## Landau-level broadening in the self-consistent Born approximation

### Premises and conventions

Electrons of charge $-e$ ($e>0$) and isotropic effective mass $m$ move in a plane of area $\Omega$, in one subband, without mutual interaction. A magnetic field $B$ points along $z$. The Hamiltonian does not mix the two spins, so all densities of states and conductivities below are for one spin, with energies measured from that spin's band edge. With $\mathbf A=(0,Bx,0)$,

$$H=H_0+V(\mathbf r),\qquad H_0=\frac{p_x^2+(p_y+eBx)^2}{2m}.$$

Define $\omega_c=eB/m$ and $l_B=\sqrt{\hbar/eB}$, so that $\hbar/(m l_B^2)=\omega_c$.

The random potential consists of point scatterers $\pm u\,\delta(\mathbf r-\mathbf R_i)$ at independent, uniformly distributed positions, with total areal density $n_i$ and both signs equally frequent. Its odd cumulants vanish. Its cumulants of even order $p$ have strength $n_iu^p$. Let $n_i\to\infty$ at fixed $W=n_iu^2$. Then $n_iu^p=Wu^{p-2}\to0$ for $p>2$, and $V$ becomes Gaussian with

$$\langle V(\mathbf r)\rangle=0,\qquad \langle V(\mathbf r)V(\mathbf r')\rangle=W\,\delta(\mathbf r-\mathbf r').$$

The Hamiltonian is projected onto the Landau levels $M=0,\dots,M_c$. This finite set keeps the sums over levels finite. The level of interest, $N$, satisfies $N<M_c$. The limit of separated levels means $\omega_c\tau\to\infty$ at fixed $N$ and $M_c$, where $\tau$ is the zero-field Born scattering time.

### Landau states and the local density of a level

For wave number $k$ along $y$, $H_0$ is a harmonic oscillator in $x$ centred at $x_k=-kl_B^2$. Its energies are $E_M=\hbar\omega_c(M+\tfrac12)$, and its states are

$$\psi_{Mk}(\mathbf r)=\frac{e^{iky}}{\sqrt{L_y}}\,\varphi_M(x-x_k),$$

with real, orthonormal oscillator functions $\varphi_M$ of length $l_B$. In a large sample the sum over $k$ becomes an integral. Since $dk=|dx_k|/l_B^2$,

$$\sum_k\psi_{Mk}(\mathbf r)\psi^*_{M'k}(\mathbf r)=\int\frac{dk}{2\pi}\,\varphi_M(x-x_k)\varphi_{M'}(x-x_k)=\frac{\delta_{MM'}}{2\pi l_B^2}. \tag{1}$$

Thus each level contributes $1/(2\pi l_B^2)$ states per area, at every point $\mathbf r$.

### The self-energy

The averaged retarded Green's function is $G=\langle(E+i0-H)^{-1}\rangle$. Expanding in $V$ and averaging with Wick's theorem gives a sum over all pairings of the factors $V$. The self-consistent Born approximation keeps the pairings whose connecting lines do not cross.

In a self-energy term of this kind, the first $V$ is paired with the last one. The factors between them are paired among themselves, again without crossing, and their sum is $G$. Hence

$$\Sigma(\mathbf r,\mathbf r')=\langle V(\mathbf r)V(\mathbf r')\rangle\,G(\mathbf r,\mathbf r')=W\,\delta(\mathbf r-\mathbf r')\,G(\mathbf r,\mathbf r).$$

Try a self-energy that is a number, $\Sigma(E)$, times the identity in the projected space. Then $G$ is diagonal in the Landau basis, with elements

$$G_M=\frac{1}{E-E_M-\Sigma}.$$

By (1), $G(\mathbf r,\mathbf r)$ does not depend on $\mathbf r$, so the trial form reproduces itself. The self-consistency condition is

$$\Sigma=\frac{W}{2\pi l_B^2}\sum_{M=0}^{M_c}G_M=\frac{\Gamma^2}{4}\sum_{M=0}^{M_c}\frac{1}{E-E_M-\Sigma},\qquad \Gamma^2\equiv\frac{2W}{\pi l_B^2}. \tag{2}$$

### The width in terms of the zero-field scattering time

At $B=0$ the density of states per spin is $D_0=m/(2\pi\hbar^2)$. Fermi's golden rule with the same potential gives

$$\frac{1}{\tau}=\frac{2\pi}{\hbar}WD_0=\frac{Wm}{\hbar^3},\qquad\text{so}\qquad W=\frac{\hbar^3}{m\tau}.$$

Inserting this into the definition of $\Gamma$ and using $\hbar/(ml_B^2)=\omega_c$ yields

$$\boxed{\Gamma^2=\frac{2}{\pi}\,\hbar\omega_c\,\frac{\hbar}{\tau}} \tag{3}$$

It follows that $\Gamma/\hbar\omega_c=\sqrt{2/(\pi\omega_c\tau)}$, which tends to zero in the limit of separated levels.

### Density of states of a separated level

Let $\epsilon=E-E_N$ be of order $\Gamma$, and look for a solution with $\Sigma$ of order $\Gamma$. For $M\ne N$ the denominators in (2) are of order $\hbar\omega_c$. These terms therefore contribute order $\Gamma^2/\hbar\omega_c$ to $\Sigma$, which vanishes relative to $\Gamma$ in the limit. What remains is

$$\Sigma=\frac{\Gamma^2}{4}G_N,\qquad G_N=\frac{1}{\epsilon-\Gamma^2G_N/4}, \tag{4}$$

or, as a quadratic equation,

$$\frac{\Gamma^2}{4}G_N^2-\epsilon G_N+1=0.$$

For $|\epsilon|<\Gamma$ the two roots are complex conjugates. The retarded function has a negative imaginary part, which selects

$$G_N=\frac{2}{\Gamma^2}\left(\epsilon-i\sqrt{\Gamma^2-\epsilon^2}\right). \tag{5}$$

For $|\epsilon|>\Gamma$ both roots are real. The one that decays as $1/\epsilon$ is the Green's function, and it carries no density of states.

The spectral function $A_N=-\operatorname{Im}G_N/\pi$ is therefore

$$A_N(E)=\frac{2}{\pi\Gamma}\sqrt{1-\frac{(E-E_N)^2}{\Gamma^2}},\qquad |E-E_N|\le\Gamma. \tag{6}$$

Multiplication by the number of states per area gives the density of states per spin:

$$\boxed{D(E)=\frac{1}{2\pi l_B^2}\,\frac{2}{\pi\Gamma}\sqrt{1-\frac{(E-E_N)^2}{\Gamma^2}}} \tag{7}$$

Here $\Gamma$ is the half-width of the band. With $\epsilon=\Gamma\sin\theta$, the integral of $A_N$ is $(2/\pi)\int_{-\pi/2}^{\pi/2}\cos^2\theta\,d\theta=1$, so the number of states is conserved. Neighbouring bands do not overlap if $2\Gamma<\hbar\omega_c$, which by (3) is the condition $\omega_c\tau>8/\pi$.

**Check by the second moment.** Let $P_N(\mathbf r,\mathbf r')$ be the kernel of the projector on level $N$, which has $\Omega/(2\pi l_B^2)$ states. Without any selection of pairings, the mean square of the projected potential per state is

$$\frac{2\pi l_B^2}{\Omega}\int d^2r\,d^2r'\,|P_N(\mathbf r,\mathbf r')|^2\,W\delta(\mathbf r-\mathbf r')=\frac{W}{2\pi l_B^2}=\frac{\Gamma^2}{4}.$$

The semi-ellipse (6) has the second moment $\int\epsilon^2A_N\,d\epsilon=\Gamma^2/4$, in agreement.

### The conductivity without vertex corrections

At zero temperature and zero frequency, the Kubo–Greenwood formula for independent electrons reads

$$\sigma_{xx}=\frac{\pi\hbar e^2}{\Omega}\left\langle\operatorname{Tr}\left[v_x\,\delta(E-H)\,v_x\,\delta(E-H)\right]\right\rangle,$$

where $E$ is the Fermi energy. Each delta function is a difference of retarded and advanced Green's functions,

$$\delta(E-H)=\frac{i}{2\pi}\left[(E+i0-H)^{-1}-(E-i0-H)^{-1}\right].$$

The average of a product of two Green's functions can contain pairings that connect one with the other. Let $a$ and $b$ each denote retarded or advanced. The non-crossing pairings replace the velocity between $G^a$ and $G^b$ by a dressed vertex

$$J=v_x+\lambda(\mathbf r),\qquad \lambda(\mathbf r)=W\,\langle\mathbf r|G^aJG^b|\mathbf r\rangle.$$

The series for $\lambda$ starts with $J=v_x$ on the right. The velocity $v_x=p_x/m$ is diagonal in $k$, and its elements $v_{MM'}$ do not depend on $k$. Equation (1) then gives

$$W\langle\mathbf r|G^av_xG^b|\mathbf r\rangle=\frac{W}{2\pi l_B^2}\sum_M G_M^a\,v_{MM}\,G_M^b=0,$$

because the mean momentum in an oscillator state is zero. Each later term of the series is generated from the preceding one, so all vanish and $J=v_x$. The two delta functions are thus averaged separately:

$$\sigma_{xx}=\frac{\pi\hbar e^2}{2\pi l_B^2}\sum_{M,M'}|v_{MM'}|^2A_MA_{M'}.$$

In terms of the oscillator's ladder operators, $v_x=i\sqrt{\hbar\omega_c/2m}\,(a^\dagger-a)$. The nonzero elements connect adjacent levels:

$$|v_{M+1,M}|^2=\frac{\hbar\omega_c}{2m}(M+1)=\frac{\omega_c^2l_B^2}{2}(M+1).$$

Each adjacent pair occurs twice in the double sum, hence

$$\sigma_{xx}=\frac{\hbar e^2\omega_c^2}{2}\sum_{M=0}^{M_c-1}(M+1)A_MA_{M+1}. \tag{8}$$

### The conductivity of a separated level

Let the Fermi energy lie in band $N$. The neighbouring levels acquire spectral weight at this energy through the common self-energy. From $G_M=1/(E-E_M-\Sigma)$,

$$A_M=\frac{-\operatorname{Im}\Sigma/\pi}{|E-E_M-\Sigma|^2}.$$

For $M=N\pm1$ the denominator tends to $(\hbar\omega_c)^2$, since $E-E_N$ and $\Sigma$ are of order $\Gamma$. Equation (4) gives $-\operatorname{Im}\Sigma/\pi=\Gamma^2A_N/4$. To leading order,

$$A_{N\pm1}=\frac{\Gamma^2}{4(\hbar\omega_c)^2}A_N.$$

In (8), the pair $(N,N+1)$ has weight $N+1$ and the pair $(N-1,N)$ has weight $N$. For $N=0$ the second pair is absent, as its weight shows. Pairs that do not contain $N$ involve two small spectral functions, and their contribution relative to the retained pairs is of order $(\Gamma/\hbar\omega_c)^2$. Therefore

$$\sigma_{xx}=\frac{\hbar e^2\omega_c^2}{2}(2N+1)\frac{\Gamma^2A_N^2}{4(\hbar\omega_c)^2}=\frac{e^2}{4\hbar}\left(N+\tfrac12\right)\Gamma^2A_N^2.$$

Equation (6) gives $\Gamma^2A_N^2=(4/\pi^2)\,[1-(E-E_N)^2/\Gamma^2]$, and so

$$\sigma_{xx}(E)=\frac{e^2}{\pi^2\hbar}\left(N+\tfrac12\right)\left[1-\frac{(E-E_N)^2}{\Gamma^2}\right]. \tag{9}$$

At the band centre this becomes

$$\boxed{\sigma_{xx}^{\rm peak}=\frac{e^2}{\pi^2\hbar}\left(N+\tfrac12\right)\quad\text{per spin}} \tag{10}$$

The disorder strength cancels: $A_N$ at the centre is proportional to $1/\Gamma$, while the admixed weight $A_{N\pm1}$ is proportional to $\Gamma$.

### Illustration: a ZnO/MgZnO interface gas

Consider a model gas on the ZnO side of the interface at $B=$ 5 T and zero temperature. Its electrons are assigned the bulk wurtzite ZnO mass $m=$ 0.24 $m_e$ (low-temperature compiled value, Karazhanov 2005). The zero-field Born time is an assumed parameter, $\tau=$ 5 ps. The Fermi energy is placed at the centre of the level $N=1$ of one spin.

| Quantity | Value |
|---|---|
| $l_B$ | 11.5 nm |
| $\hbar\omega_c$ | 2.41 meV |
| $\hbar/\tau$ | 0.132 meV |
| $\omega_c\tau$ | 18.3 |
| $\Gamma$, from (3) | 0.450 meV |
| $D(E_1)$, from (7) | 1.71 × 10¹¹ meV⁻¹ cm⁻² |
| $\sigma_{xx}^{\rm peak}$, from (10) | 3.70 × 10⁻⁵ S |

The full band width $2\Gamma$ is 0.899 meV, smaller than the level spacing, so adjacent bands of the same spin do not overlap.

The conductivity peak keeps its height when $\tau$ is raised from 5 ps to 20 ps, while its width is halved. The curves show $\sigma_{xx}$ from (9) for the level $N=1$ against the distance of the Fermi energy from the band centre, with $B=$ 5 T and $m=$ 0.24 $m_e$ held fixed.

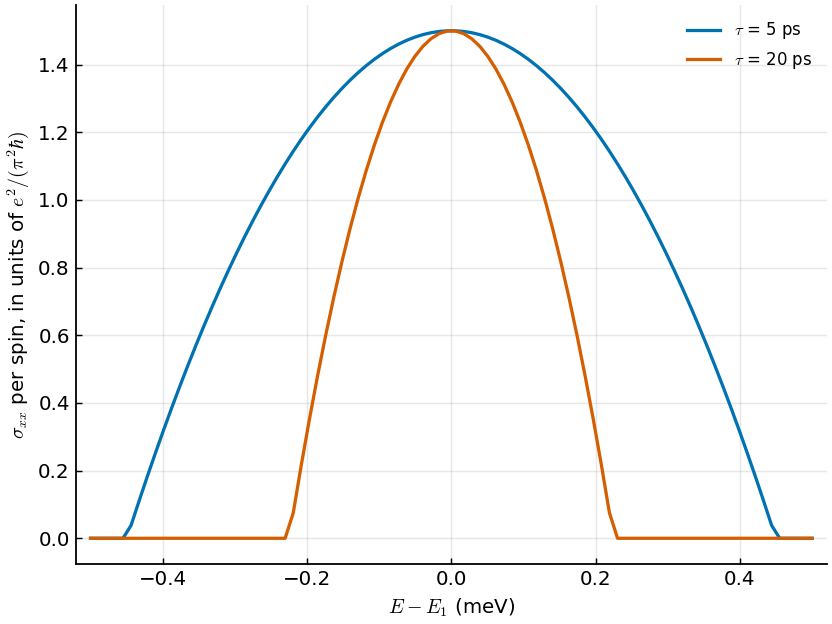

The effect of finite $\omega_c\tau$ can be evaluated for $M_c=2$, when level 1 has one neighbour on each side. At $E=E_1$ the real parts in (2) cancel and $\Sigma=-is$. With $t=s/\hbar\omega_c$, equation (2) becomes

$$t=\frac{\Gamma^2}{4(\hbar\omega_c)^2}\left(\frac1t+\frac{2t}{1+t^2}\right).$$

The spectral functions are $A_1=1/(\pi s)$ and $A_0=A_2=s/\{\pi[(\hbar\omega_c)^2+s^2]\}$. Equation (8) then gives the peak value (10) multiplied by $1/(1+t^2)$. For the present parameters $t=$ 0.0940 and this factor is 0.991, so the three-level model has a peak conductivity of 3.67 × 10⁻⁵ S per spin.